Dear colleague,

a circular hole in a stretched elastic solid raises the hoop stress at its rim threefold in classical elasticity, whatever its radius. If the solid also resists gradients of rotation, a length ℓ enters, and the factor depends on a/ℓ, where a is the hole radius. Below I derive this dependence for a cylindrical hole under uniaxial tension in plane strain and evaluate it for a fine-grained wiring metal.

1. PREMISES AND CONVENTIONS

The solid is homogeneous, isotropic and linearly elastic, with small strains and no body forces or body couples. It is unbounded around the hole. The hole axis is z, the displacement lies in the xy plane, and it does not depend on z. Far away the stress is a tension p along x. The polar angle θ is measured from x.

With strain ε_ij, the dilatation and rotation are

e = ∂x u_x + ∂y u_y,  ω = ½(∂x u_y − ∂y u_x).

The energy per unit volume is taken as

W = μ[ε_ij ε_ij + ν e²/(1 − 2ν)] + 2μℓ²|∇ω|²,

with shear modulus μ > 0, Poisson ratio −1 < ν < ½ and ℓ > 0. Repeated indices are summed over x and y. Differentiating W with respect to strain and to ∇ω gives the symmetric stress and the couple stress:

s_ij = 2μ[ε_ij + ν e δ_ij/(1 − 2ν)],  m_i = 4μℓ² ∂_i ω.

This fixes the meaning of ℓ: the couple stress is 4μℓ² times the rotation gradient.

In σ_ij the first index names the face and the second the direction of the force. Balance of forces and of moments about z requires

∂_i σ_ij = 0,  ∂_i m_i + σ_xy − σ_yx = 0.

So σ_xy = s_xy + τ and σ_yx = s_xy − τ, and the moment balance gives

τ = −½ ∂_i m_i = −2μℓ² ∇²ω.

The rim is free of force and couple: σ_rr = σ_rθ = m_r = 0 at r = a.

2. THE FIELD EQUATIONS

The definitions of e and ω give ∇²u_x = ∂x e − 2∂y ω and ∇²u_y = ∂y e + 2∂x ω. Insert these into the force balance, add the contribution of τ, and divide by 2μ. With Ω = ω − ℓ²∇²ω the result is

(1 − ν)/(1 − 2ν) ∂x e = ∂y Ω,
(1 − ν)/(1 − 2ν) ∂y e = −∂x Ω.  (1)

Turning the axes at a point towards the radial direction replaces ∂x by ∂r and ∂y by (1/r)∂θ, because e and Ω do not change when the axes turn.

Two kinds of solution will be added.

First, a classical solution with ∇²ω = 0 has Ω = ω and τ = 0. It satisfies (1) without any change, but it carries the couple stress 4μℓ²∇ω.

Second, take 2μu_r = (1/r)∂θψ and 2μu_θ = −∂rψ. Then e = 0 and ω = −∇²ψ/(4μ). If ψ = ℓ²∇²ψ, then Ω = 0 and (1) is satisfied. For ψ = D f(r) sin 2θ this condition reads

f″ + f′/r − 4f/r² = f/ℓ².

Its solution that decays outwards is f(r) = K₂(r/ℓ). Here K₀, K₁ and K₂ are modified Bessel functions of the second kind; K without an index will be the stress concentration factor.

3. THE DISPLACEMENT

The remote tension contains a part independent of θ and a part varying as cos 2θ. I therefore combine the uniform field with decaying fields of these two patterns:

2μu_r = (pr/2)(1 − 2ν + cos 2θ) − A/r + [2B/r³ + 4(1 − ν)C/r + 2Df/r] cos 2θ,

2μu_θ = [−pr/2 + 2B/r³ − 2(1 − 2ν)C/r − Df′] sin 2θ.

Use e = ∂r u_r + u_r/r + (1/r)∂θ u_θ and ω = ½[∂r u_θ + u_θ/r − (1/r)∂θ u_r]. The terms in A, B and D cancel in e, and those in p, A and B cancel in ω:

2μe = (1 − 2ν)(p − 4C cos 2θ/r²),
ω = [2(1 − ν)C/(μr²) − Df/(4μℓ²)] sin 2θ.

The C part of ω is harmonic and the D part has Ω = 0, so Ω = 2(1 − ν)C sin 2θ/(μr²). In polar form, both sides of the first equation (1) equal 4(1 − ν)C cos 2θ/(μr³), and both sides of the second equal 4(1 − ν)C sin 2θ/(μr³). The field is therefore in equilibrium for every choice of A, B, C and D.

4. THE STRESSES

The radial stress follows from σ_rr = 2μ[∂r u_r + νe/(1 − 2ν)]:

σ_rr = p/2 + A/r² + [p/2 − 6B/r⁴ − 4C/r² + 2D(f′/r − f/r²)] cos 2θ.

For the shear stress on the radial face, the symmetric part is s_rθ = μ[(1/r)∂θ u_r + ∂r u_θ − u_θ/r]. The antisymmetric part is τ = Df sin 2θ/(2ℓ²), which by the equation for f equals ½D(f″ + f′/r − 4f/r²) sin 2θ. In the sum the terms in f″ cancel:

σ_rθ = [−p/2 − 6B/r⁴ − 2C/r² + D(f′/r − 4f/r²)] sin 2θ.

The couple stress on the same face is

m_r = 4μℓ² ∂rω = −[16(1 − ν)ℓ²C/r³ + Df′] sin 2θ.

Finally, in the plane σ_rr + σ_θθ = 2μe + 4μνe/(1 − 2ν) = 2μe/(1 − 2ν), so

σ_rr + σ_θθ = p − 4C cos 2θ/r².  (2)

Equation (2) contains neither B nor D. Since σ_rr vanishes at the rim, the hoop stress there requires C alone.

5. THE FREE RIM

The part of σ_rr independent of θ vanishes at r = a if A = −pa²/2. The other conditions, with f and f′ taken at r = a, are

p/2 − 6B/a⁴ − 4C/a² + 2D(f′/a − f/a²) = 0,  (3)
−p/2 − 6B/a⁴ − 2C/a² + D(f′/a − 4f/a²) = 0,  (4)
16(1 − ν)ℓ²C/a³ + Df′ = 0.  (5)

Subtracting (4) from (3) removes B:

p − 2C/a² + D(f′/a + 2f/a²) = 0.

Put x = a/ℓ. The recurrence K₂′(x) = −K₁(x) − (2/x)K₂(x) gives f′ = −[K₁ + (2/x)K₂]/ℓ, all functions being taken at x. The last bracket then reduces to −K₁/(aℓ), and

p − 2C/a² − DK₁/(aℓ) = 0.  (6)

Equation (5) gives D = 16(1 − ν)ℓ³C/{a³[K₁ + (2/x)K₂]}. Hence

DK₁/(aℓ) = (2C/a²) · 8(1 − ν)/(x² + 2xK₂/K₁).

The recurrence K₂ = K₀ + (2/x)K₁ turns the denominator into 4 + x² + 2xK₀/K₁. Define

F = 8(1 − ν)/[4 + a²/ℓ² + 2(a/ℓ) K₀(a/ℓ)/K₁(a/ℓ)].

Then DK₁/(aℓ) = 2CF/a², and (6) yields

C = pa²/[2(1 + F)].

Equation (5) now fixes D, and (3) fixes B. All rim conditions are met.

6. THE STRESS CONCENTRATION

With σ_rr = 0 and this C, equation (2) gives at the rim

σ_θθ(a, θ) = p[1 − 2 cos 2θ/(1 + F)].

Because ν < 1, F is positive. For p > 0 the largest value therefore occurs where cos 2θ = −1, at the two rim points on the y axis, across the direction of pull. Dividing it by p gives

K = 1 + 2/(1 + F) = (3 + F)/(1 + F).

This is Mindlin's result. It refers to the hoop force stress; the couple stress is a separate quantity.

7. WHY THERE IS NO SECOND ANSWER

Suppose two solutions satisfy the same conditions. Apart from a rigid motion, let their displacements approach the uniform field as 1/r, their stresses and rotations as 1/r², and their couple stresses as 1/r³. The solution above has this behaviour. Let u, σ, m and ω now denote the difference of the two, with the rigid motion removed. The two balance laws give

∂_i(σ_ij u_j + m_i ω) = s_ij ε_ij + 2τω + (∂_i m_i)ω + m_i ∂_i ω = 2W,

since ∂_i m_i = −2τ. Integrate over the region between the rim and a circle of radius R. The rim contributes zero. On the outer circle the integrand is of order 1/R³ or smaller and the circumference is 2πR, so its contribution vanishes as R grows. The integral of W is thus zero.

In the plane, ε_ij ε_ij ≥ e²/2, so the strain part of W is at least μe²/[2(1 − 2ν)] and W ≥ 0. Hence W = 0 everywhere. This requires e = 0, and then ε_ij = 0. The two solutions have the same stresses.

8. DEPENDENCE ON HOLE SIZE

Let q = K₀(x)/K₁(x) and N = 4 + x² + 2xq, so that F = 8(1 − ν)/N. From K₀′ = −K₁ and K₁′ = −K₀ − K₁/x one finds q′ = −1 + q² + q/x, and therefore

dN/dx = 4q + 2xq² > 0.

As a/ℓ grows, F falls and K rises.

For a ≫ ℓ, N exceeds x² and grows without bound. Then F → 0 and K → 3, the classical factor.

For a ≪ ℓ, K₁ behaves as 1/x and K₀ as −ln x, so xq → 0 and N → 4. Then F → 2(1 − ν) and

K → (5 − 2ν)/(3 − 2ν).

For every finite hole radius K lies between these two limits.

Most of the rise of K from the small-hole limit to the classical factor 3 takes place between a/ℓ = 1 and a/ℓ = 10. The curves show K against a/ℓ for the fixed Poisson ratios ν = 0 and ν = 1/4 and for the limit ν → 1/2. They lie well apart for small holes, with K higher for larger ν, and merge for large ones.

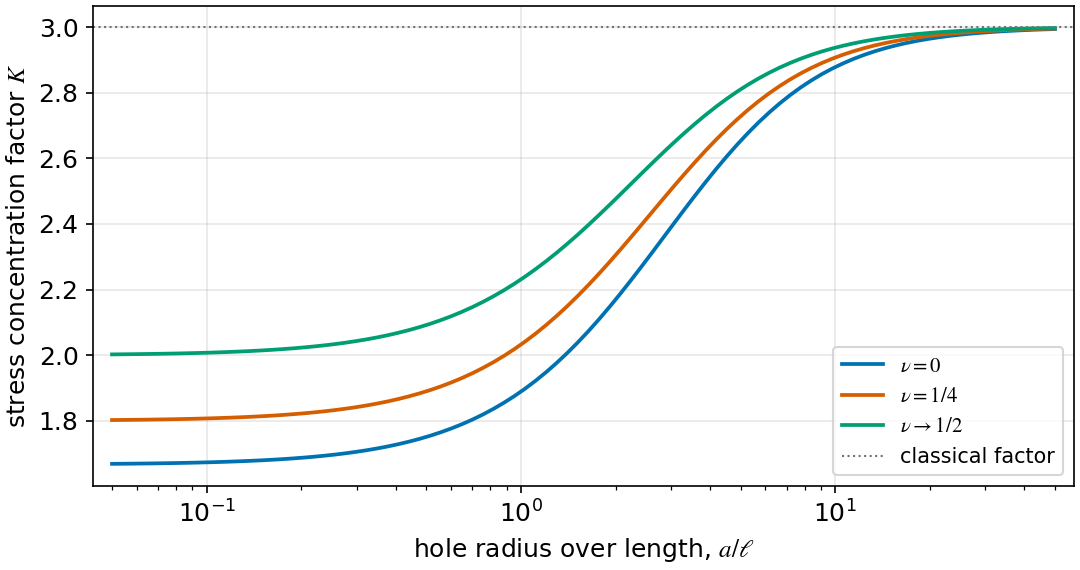

9. A HOLE IN A FINE-GRAINED WIRING METAL

Consider a model pad of fine-grained wiring metal, pierced by a cylindrical hole of radius a = 100 nm. It is pulled at p = 80 MPa at right angles to the hole axis and held so that there is no strain along that axis. I treat it as unbounded and isotropic, as in section 1. I assume a grain size of 50 nm, a length ℓ equal to the grain size, and a Poisson ratio of 0.3.

Then a/ℓ = 2.00 and K₀/K₁ = 0.814. The denominator of F is 11.3, which gives

F = 0.497,  K = 2.34.

The peak hoop stress is 187 MPa, whereas the classical factor 3 would give 240 MPa. In this model the couple stresses lower the peak by 22.1 percent. With the same Poisson ratio, the small-hole limit of K is 1.83.